Antidamping threshold of an in-plane magnet with its easy axis along the spin polarisation

A charge current in a heavy-metal line injects spins into the magnetic layer on top. If their moments point opposite to the magnetisation, their torque works against damping. This page derives the current density at which the initial state loses its stability:

  Jc = (2e/ħ) μ₀ Ms t α (Hk + Meff/2) / θ

1. Premises and conventions

Axes. The current flows along x, the film normal is z, and the easy axis is y, in the plane and transverse to the current.

Magnet. The layer has thickness t and saturation magnetisation Ms. It is a macrospin: its magnetisation is Ms m, with one unit vector m for the whole layer. Thermal fluctuations are left out.

Energy. The energy density is

  E = (μ₀ Ms/2) (−Hk my² + Meff mz²),  Hk > 0, Meff > 0.  (1)

Hk and Meff are fields in A/m. Equation (1) fixes their meaning: tilting m from the easy axis towards x costs Hk, and tilting it towards z costs Hk + Meff. Thus Meff measures the normal against the hard in-plane axis x, not against the easy axis.

Spins. The unit vector p is the direction of the magnetic moment carried by the injected spins. We choose the current sign for which p = +ŷ, and count J and θ as positive magnitudes. J is the charge current density in the heavy metal, and e > 0 is the elementary charge. The efficiency θ is defined by the spin current at the magnet: per unit area and time it offers the angular momentum (ħ/2e) θ J. The layer absorbs the whole component transverse to m. No field-like torque is included.

Dynamics. The gyromagnetic ratio γ is a positive magnitude, and γ₀ = μ₀γ. Damping has the Gilbert form with constant α > 0.

2. The torque from the injected spins

The magnetic moment per area is Ms t m. For electrons, angular momentum is opposite to moment, so the layer's angular momentum per area is

  L = −(Ms t/γ) m.

The injected spins carry moment along p and therefore angular momentum along −p. Since |m| stays 1, only the part of p transverse to m can change m. That part is p − (m·p) m, which equals m × (p × m). Conservation of angular momentum gives

  dL/dt = −(ħ θ J/2e) m × (p × m).

Dividing by −Ms t/γ yields the contribution to dm/dt:

  (dm/dt)_spin = γ₀ H_DL m × (p × m),  H_DL = ħ θ J / (2e μ₀ Ms t).  (2)

H_DL is the damping-like torque written as a field. It is proportional to J.

3. The equation of motion

The effective field is H = −(1/μ₀Ms) ∂E/∂m. From (1),

  H = (0, Hk my, −Meff mz).  (3)

Precession, Gilbert damping and the spin torque add up to

  dm/dt = −γ₀ m × H + α m × dm/dt + γ₀ H_DL m × (p × m).  (4)

The state m = −p = −ŷ is stationary at every current. There H is parallel to m, so the precession term vanishes. Also p × m = 0, so the spin torque vanishes. The current does not shift this state; what can change is its stability.

4. Small deviations

Write m = (u, −1, w) with small u and w. The correction to my is of second order, because |m| = 1. We keep first-order terms and abbreviate

  a = Hk,  b = Hk + Meff,  h = H_DL.

Precession. To first order H = (0, −Hk, −Meff w). The cross product has the components

  (m × H)x = my Hz − mz Hy = Meff w + Hk w = b w,
  (m × H)z = mx Hy − my Hx = −a u.

The precession term therefore contributes −γ₀ b w to du/dt and +γ₀ a u to dw/dt.

Damping. With dm/dt = (u̇, 0, ẇ) to first order,

  m × dm/dt = (−ẇ, 0, u̇).

Spin torque. Here m·p = −1 to first order, so p − (m·p) m = p + m = (u, 0, w). The torque is γ₀ h (u, 0, w). It points along the deviation and enlarges it.

Collecting the x and z components of (4) gives

  u̇ + α ẇ = γ₀ (h u − b w),
  ẇ − α u̇ = γ₀ (a u + h w).  (5)

To isolate u̇, subtract α times the second line from the first. To isolate ẇ, add α times the first line to the second:

  (1 + α²) u̇ = γ₀ [(h − αa) u − (b + αh) w],
  (1 + α²) ẇ = γ₀ [(a + αh) u + (h − αb) w].  (6)

5. The stability condition

Solutions proportional to exp(λτ), with τ the time, have the two eigenvalues λ of the matrix in (6). For a 2 × 2 matrix these follow from its trace and determinant. Call half the trace Γ and the determinant D. Then λ = Γ ± √(Γ² − D).

The diagonal entries give

  Γ = γ₀ [h − α(a + b)/2] / (1 + α²).  (7)

For the determinant, the products of entries are

  (h − αa)(h − αb) + (b + αh)(a + αh)
  = h² − αh(a + b) + α²ab + ab + αh(a + b) + α²h²
  = (1 + α²)(h² + ab).

With the prefactor γ₀²/(1 + α²)² this becomes

  D = γ₀² (h² + ab) / (1 + α²).  (8)

Since a and b are positive, D > 0. There are two cases. If Γ² < D, the eigenvalues are complex and both have the real part Γ. If Γ² ≥ D, they are real, and the root √(Γ² − D) is smaller than |Γ|, so both have the sign of Γ. In either case the sign of Γ decides. By Lyapunov's indirect method, which applies when no eigenvalue has zero real part, this also settles the stability of the stationary state in the full equation (4): it is stable for Γ < 0 and unstable for Γ > 0.

Setting Γ = 0 and inserting a + b = 2Hk + Meff gives the threshold

  H_DL,c = α (Hk + Meff/2).  (9)

No expansion in α was made: the factor 1 + α² in (7) is positive and does not move the zero. Solving (2) for J at this value gives

  Jc = (2e/ħ) μ₀ Ms t α (Hk + Meff/2) / θ.  (10)

6. Why the mean of two stiffnesses appears

An energy balance explains the combination (a + b)/2. Close to −ŷ we have my² = 1 − u² − w². Apart from a constant, (1) then gives the energy density μ₀ Ms ε with

  ε = (a u² + b w²)/2.

Without damping and current, (6) describes the elliptical orbit

  u = √(2ε/a) cos φ,  w = √(2ε/b) sin φ,  φ = γ₀ √(ab) τ.

Now let α and h be small, and keep terms of first order in them. From (6),

  dε/dτ = a u u̇ + b w ẇ = γ₀ [a(h − αa) u² + b(h − αb) w²],

because the two terms in uw cancel. Over one turn cos²φ and sin²φ each average to 1/2, so a u² and b w² both average to ε. The mean energy gain is

  ⟨dε/dτ⟩ = γ₀ ε [2h − α(a + b)].  (11)

The spin torque feeds both deviations at the same rate h. Damping acts on u with αa and on w with αb. The orbit shares its energy equally between the two, so the arithmetic mean of a and b sets the balance. This is the reason for the term Meff/2: although the reversal is between two in-plane directions, each small orbit also leaves the plane and pays for it.

7. Consequences

Opposite state. Rotating the system by 180° about z turns m = +p into −ŷ and reverses p. The energy (1) is unchanged. The stability of m = +p thus follows from (7) and (8) with h replaced by −h. Then Γ is negative and D positive for every h ≥ 0, so the state parallel to the injected moments stays stable. Reversing the current exchanges the roles of the two states, with the same threshold magnitude.

Growth above threshold. For h ≥ H_DL,c we have (h − H_DL,c)² < h² + ab. Since 1 + α² > 1, this implies Γ² < D. The initial state is therefore left on a spiral whose envelope grows as exp(Γτ). Because h is proportional to J, (7) becomes

  Γ = γ₀ H_DL,c (J/Jc − 1) / (1 + α²).  (12)

At threshold itself Γ = 0, and the angular frequency is √D.

Barrier against threshold. Every path from −ŷ to +ŷ crosses my = 0, where (1) gives E = μ₀ Ms Meff mz²/2 ≥ 0. The lowest crossing is at m = ±x̂ with E = 0. The minimum has E = −μ₀ Ms Hk/2, so the barrier density is μ₀ Ms Hk/2. Doubling Hk at fixed Meff, Ms and volume doubles the barrier. By (10) it multiplies Jc by (4Hk + Meff)/(2Hk + Meff), which is less than 2.

Field along the easy axis. Add an applied field H₀ p, which favours the final state for H₀ > 0. Then Hy = −Hk + H₀ near the initial state, and the calculation of section 4 goes through with a replaced by a − H₀ and b by b − H₀. For H₀ < Hk both remain positive, D > 0 still holds, and the threshold becomes

  H_DL,c = α (Hk + Meff/2 − H₀).  (13)

The field enters multiplied by α. As H₀ approaches Hk from below, the threshold tends to α Meff/2 and not to zero. For Hk < H₀ < Hk + Meff and no current, D is negative, one eigenvalue is positive, and the field alone destabilises the state.

8. Numerical illustration: a model cell of the CoFeB on β-W kind

The model has a free layer of t = 1.6 nm on a heavy-metal line, with the easy axis transverse to the current and no applied field. The material parameters are assumed, so the results belong to the model and are not measured properties of CoFeB or β-W.

Assumed parameters:
  Ms = 1.2 × 10⁶ A/m
  μ₀Hk = 20 mT
  μ₀Meff = 600 mT
  α = 0.01
  θ = 0.3
  g = 2, which gives γ = g μB/ħ

Step 1, threshold field. Equation (9), multiplied by μ₀, gives

  μ₀H_DL,c = 0.01 × (20 + 600/2) mT = 3.20 mT.

The term Meff/2 supplies 93.8 % of it.

Step 2, current density. Equation (10) gives

  Jc = 6.22 × 10¹⁰ A/m².

Step 3, current. Let the line be 300 nm wide and 5 nm thick, with a uniform current density and no current through the magnet. The threshold current is Jc times the cross-section:

  Ic = 0.0933 mA.

Step 4, time scales. At threshold the precession frequency √D/2π is 3.12 GHz. At J = 1.5 Jc, equation (12) gives Γ = 0.281 per ns. In the linear regime the envelope of the deviation grows tenfold in ln(10)/Γ = 8.18 ns.

Step 5, effect of a higher barrier. Doubling Hk doubles the energy barrier of this cell and multiplies its threshold current by 1.06.

Step 5 is extended here to a range of Hk: the energy barrier and the threshold current are plotted relative to their values in the model cell, with μ₀Meff = 600 mT and all other parameters held fixed. The barrier rises in proportion to Hk, while the threshold current changes only slightly. Towards Hk = 0 the barrier vanishes, but the threshold current keeps the 93.8 % that comes from Meff/2.

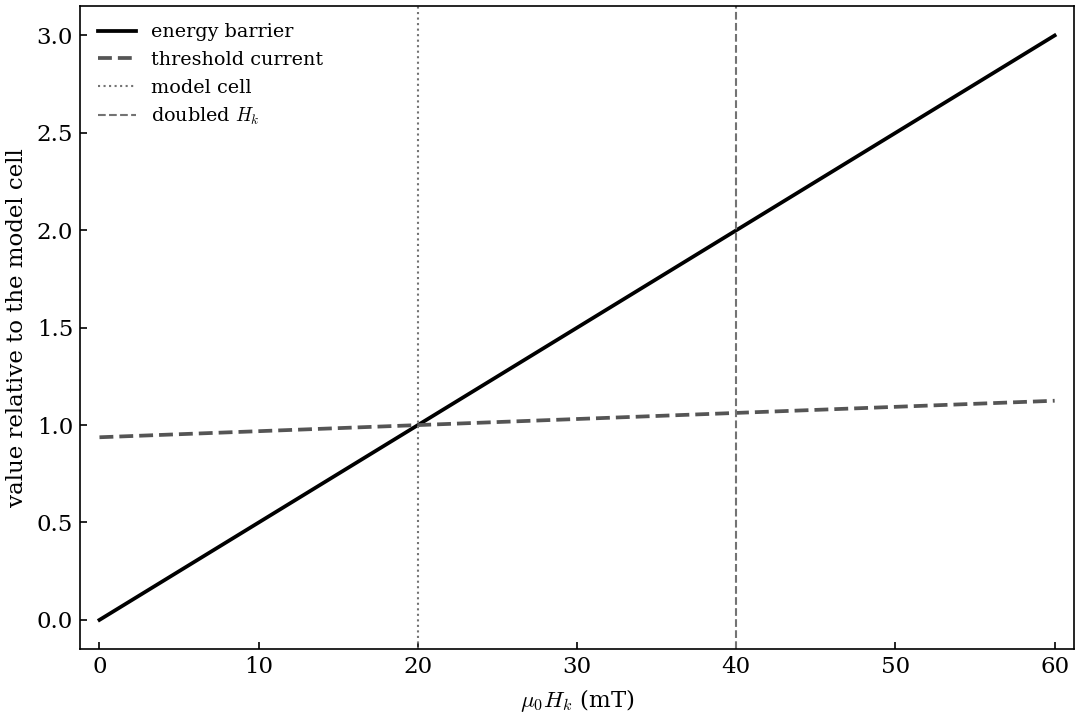

